# Hole charge and lateral mobility from a decaying gate-oxide field

**What I have.** A model SiC MOSFET at 450 K, gate potential held fixed, oxide thickness $d=$ 50 nm. At $t=0$ an ion leaves a compact patch of holes under the oxide. The patch spreads along the interface and the oxide field it adds decays. The readings below were made for this exercise and are rounded as data are: $F$ is the added oxide field at the centre of the patch, and $h$ is the radius at which the added field is half of $F$.

| $t$ (ps) | $F$ (V/nm) | $h$ (nm) |
|---|---|---|
| 40 | 0.155 | 1540 |
| 80 | 0.105 | 1880 |
| 160 | 0.076 | 2220 |
| 320 | 0.055 | 2580 |

Stated standard errors:

- each $F$: 3 %, independent from reading to reading;
- each $h$: 2 %, independent likewise;
- $d$: 2 %;
- the zero of the clock: 2 ps, one shift common to all rows.

**What I want.** The hole charge $Q$ in the patch and the hole mobility $\mu$ along the interface, with their errors.

## Model

My premises:

1. The holes form a thin sheet at the interface with charge per area $\sigma(r,t)$. The total $Q$ is conserved, and the gated area extends beyond the patch.
2. The field lines of the added charge run straight across the oxide to the gate. The capacitance per area is then local, $C=\epsilon/d$, where $\epsilon$ is the oxide permittivity. The added interface potential is $V=\sigma/C$ and the added oxide field, counted positive towards the gate, is $\sigma/\epsilon$.
3. The holes drift in the lateral field $-\nabla V$ with constant $\mu$. Diffusion is left out here and estimated further down.

Premise 2 needs a patch much wider than the oxide is thick. The smallest $h$ in the table is 30.8 times $d$.

The sheet current density is $-\mu\sigma\nabla V=-(\mu/C)\,\sigma\nabla\sigma$, so charge conservation gives

$$\frac{\partial\sigma}{\partial t}=\frac{\mu}{C}\,\frac1r\frac{\partial}{\partial r}\left(r\,\sigma\frac{\partial\sigma}{\partial r}\right).$$

I try a parabolic cap that keeps its shape:

$$\sigma=S(t)\left(1-\frac{r^2}{R(t)^2}\right)\ \text{for } r<R,\qquad \sigma=0\ \text{for } r\ge R.$$

Its total charge is $\pi R^2S/2$, hence $S=2Q/(\pi R^2)$ and $\dot S=-2S\dot R/R$. The two sides of the equation become

$$\frac{\partial\sigma}{\partial t}=-\frac{2S\dot R}{R}\left(1-\frac{2r^2}{R^2}\right),$$

$$\frac{\mu}{C}\,\frac1r\frac{\partial}{\partial r}\left(r\sigma\frac{\partial\sigma}{\partial r}\right)=-\frac{4\mu S^2}{CR^2}\left(1-\frac{2r^2}{R^2}\right).$$

The dependence on $r$ agrees, so the cap is a solution if

$$\dot R=\frac{2\mu S}{CR}=\frac{4\mu Q}{\pi CR^3}.$$

The current vanishes at $r=R$ because $\sigma$ does, so no charge leaves through the edge. With the charge starting at a point, $R(0)=0$, integration gives

$$R^4=\frac{16\mu Qt}{\pi C}.$$

The central field is $F=S/\epsilon$. Inserting $R^2$ into $S$,

$$F=\frac{1}{2\epsilon}\sqrt{\frac{QC}{\pi\mu t}}.$$

## Turning the model round

The field alone gives the ratio $Q/\mu$, and the radius alone gives the product $\mu Q$. I need both.

The cap falls to half its central value at $h=R/\sqrt2$. Since $SR^2=2Q/\pi$, the product $Fh^2$ does not depend on time:

$$Fh^2=\frac{SR^2}{2\epsilon}=\frac{Q}{\pi\epsilon}\quad\Rightarrow\quad Q=\pi\epsilon Fh^2.$$

For the mobility I start from $h^4=R^4/4=4\mu Qt/(\pi C)$, insert this $Q$ and use $C=\epsilon/d$:

$$\mu=\frac{\pi Ch^4}{4Qt}=\frac{h^2}{4\,d\,F\,t}.$$

The permittivity has dropped out of $\mu$. It stays in $Q$ as a factor.

Each row of the table would give its own pair $(Q,\mu)$. I average the logarithms over the four rows, which amounts to putting the geometric means $\bar F$, $\bar h$, $\bar t$ into the two formulas:

- $\bar F=$ 0.0908 V/nm
- $\bar h=$ 2018 nm
- $\bar t=$ 113.1 ps

For the oxide I take an assumed relative permittivity of 3.9. Then

- $Q=\pi\epsilon\bar F\bar h^2=$ 4.01 × 10⁻¹⁴ C, which is 2.50 × 10⁵ holes;
- $\mu=\bar h^2/(4d\bar F\bar t)=$ 19.8 cm²/(V s).

## Do the rows follow the model?

I put the inferred pair back into the formulas for $F$ and $h$:

| $t$ (ps) | $F$ from fit (V/nm) | $h$ from fit (nm) |
|---|---|---|
| 40 | 0.153 | 1556 |
| 80 | 0.108 | 1850 |
| 160 | 0.0764 | 2201 |
| 320 | 0.0540 | 2617 |

The largest relative deviation is 2.8 % in $F$ and 1.6 % in $h$. Both lie within one standard error of a single reading.

Putting the inferred pair back into the formulas for $F$ and $h$ gives the two lines of the figure, drawn against time on logarithmic axes together with the readings, each quantity divided by its geometric mean $\bar F$ or $\bar h$. Held fixed are $Q=$ 4.01 × 10⁻¹⁴ C, $\mu=$ 19.8 cm²/(V s), $d=$ 50 nm and the relative permittivity 3.9. The readings lie close to both lines, and the field falls more steeply than the radius grows.

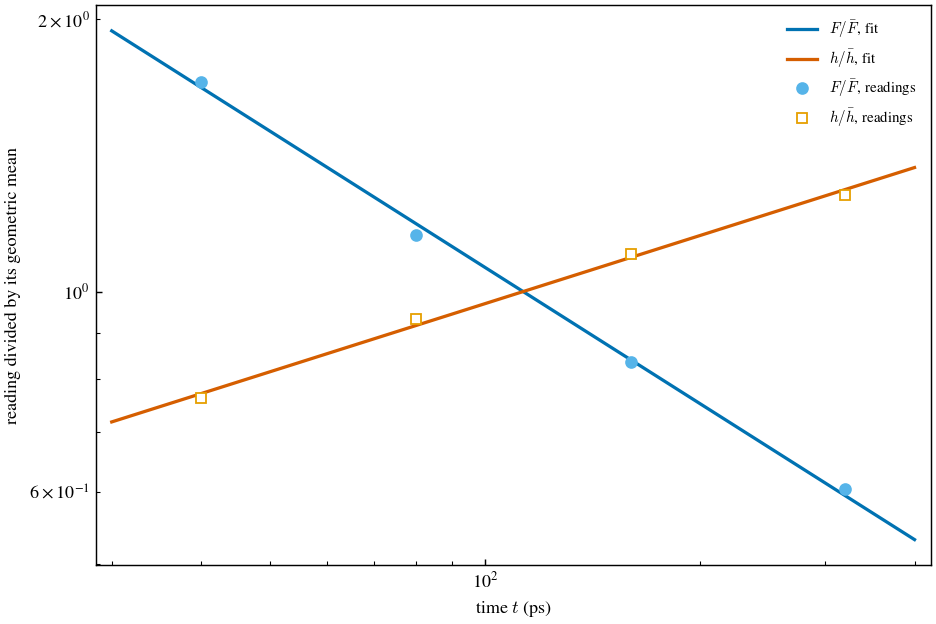

The powers of time can be tested without using $Q$ or $\mu$. The times double from row to row, so the least-squares slope of $\ln F$ against $\ln t$ is

$$p_F=\frac{3\ln(F_4/F_1)+\ln(F_3/F_2)}{10\ln2},$$

and the same formula with $h$ gives $p_h$. A relative reading error $u$ gives the slope a standard error $u\sqrt{20}/(10\ln2)$. I find

- $p_F=$ −0.495 ± 0.019, where the model has $-1/2$;
- $p_h=$ 0.247 ± 0.013, where the model has $1/4$.

These errors cover the scatter of the readings and leave out the clock shift. Both slopes agree with the model within them.

The combination $p_F+2p_h$ is the slope of $\ln(Fh^2)$, that is, of the logarithm of the charge inferred row by row. A loss of holes that left the cap shape intact would make it negative. It is zero within its standard error of 0.032, so the rows are consistent with conserved charge.

## How the data errors carry through

Let $u_F$, $u_h$, $u_d$ be the relative standard errors and $u_t$ the error of the clock zero. Small relative changes add in the logarithms:

$$\delta\ln Q=\delta\ln\bar F+2\,\delta\ln\bar h,$$

$$\delta\ln\mu=2\,\delta\ln\bar h-\delta\ln\bar F-\delta\ln d-\delta\ln\bar t.$$

Averaging four independent readings divides their variance by 4. So $\ln\bar F$ has variance $u_F^2/4$, and $2\ln\bar h$ has variance $4u_h^2/4=u_h^2$.

The clock shift does not average out. If every time changes by the same $\delta$, then to first order

$$\delta\ln\bar t=m\,\delta,\qquad m=\frac14\sum_{i=1}^4\frac1{t_i}.$$

I take the errors of $F$, $h$, $d$ and the clock as independent of one another. Then

$$u_Q^2=\frac{u_F^2}{4}+u_h^2,\qquad u_\mu^2=\frac{u_F^2}{4}+u_h^2+u_d^2+m^2u_t^2.$$

The contributions to $u_\mu$, to be added in squares, are:

| source | contribution (%) |
|---|---|
| field readings | 1.50 |
| radius readings | 2 |
| oxide thickness | 2 |
| clock zero | 2.34 |

The totals are $u_Q=$ 2.5 % and $u_\mu=$ 4.0 %. The clock zero is the largest single contribution to $u_\mu$, and it does not enter $u_Q$, because $Q=\pi\epsilon Fh^2$ contains no time.

The value of $u_Q$ holds for the assumed permittivity. A relative change in that permittivity changes $Q$ by the same relative amount and leaves $\mu$ as it is.

The two results share their readings, so their errors are correlated. The field enters $\ln Q$ and $\ln\mu$ with opposite signs and the radius with equal signs:

$$\mathrm{cov}(\ln Q,\ln\mu)=u_h^2-\frac{u_F^2}{4}.$$

The correlation coefficient is 0.18.

## A prediction in which the correlation matters

When does the added central field fall to a chosen level $F_*=$ 0.05 V/nm? Solving the decay law for the time,

$$t_*=\frac{Q}{4\pi\epsilon d\,\mu F_*^2}=\bar t\left(\frac{\bar F}{F_*}\right)^2.$$

The second form follows on inserting the expressions for $Q$ and $\mu$. The radius, the thickness and the permittivity all cancel. The result is $t_*=$ 373 ps on the recorded clock scale.

For its error I treat $t_*$ as elapsed time since the strike, so the clock shift enters through $\bar t$:

$$u_*^2=4\cdot\frac{u_F^2}{4}+m^2u_t^2=u_F^2+m^2u_t^2,$$

which gives 3.8 %. Had I treated $Q$, $\mu$ and $d$ as independent, I would have added $u_Q^2+u_\mu^2+u_d^2$ and obtained 5.1 %. That figure is too large, since it counts radius and thickness errors that cancel in $t_*$.

## Estimate of the diffusion left out

For nondegenerate holes the Einstein relation gives $D=\mu V_T$ with $V_T=k_BT/q$, where $q$ is the elementary charge. At 450 K, $V_T=$ 0.0388 V. With diffusion included,

$$\frac{\partial\sigma}{\partial t}=\nabla^2\left(\frac{\mu\sigma^2}{2C}+D\sigma\right).$$

I multiply by $r^2$, integrate over the plane and integrate by parts twice, using $\nabla^2r^2=4$:

$$Q\,\frac{d\langle r^2\rangle}{dt}=\frac{2\mu}{C}\int\sigma^2\,dA+4\mu V_TQ.$$

For the cap, $\int\sigma^2dA=\pi R^2S^2/3=2QS/3$. With the central potential $V_0=S/C=Fd$, the drift term is $\frac43\mu V_0Q$. The ratio of the diffusion term to the drift term is therefore

$$\frac{4\mu V_TQ}{\frac43\mu V_0Q}=\frac{3V_T}{V_0}.$$

It grows as the field decays, from 1.5 % at the first reading to 4.2 % at the last. This is an effect of the model's premises, and I have not included it in the data errors.

## Result

Under the drift model with conserved charge, local capacitance and constant mobility:

- $Q=$ 4.01 × 10⁻¹⁴ C, with a relative standard error of 2.5 % at the assumed permittivity;
- $\mu=$ 19.8 ± 0.8 cm²/(V s).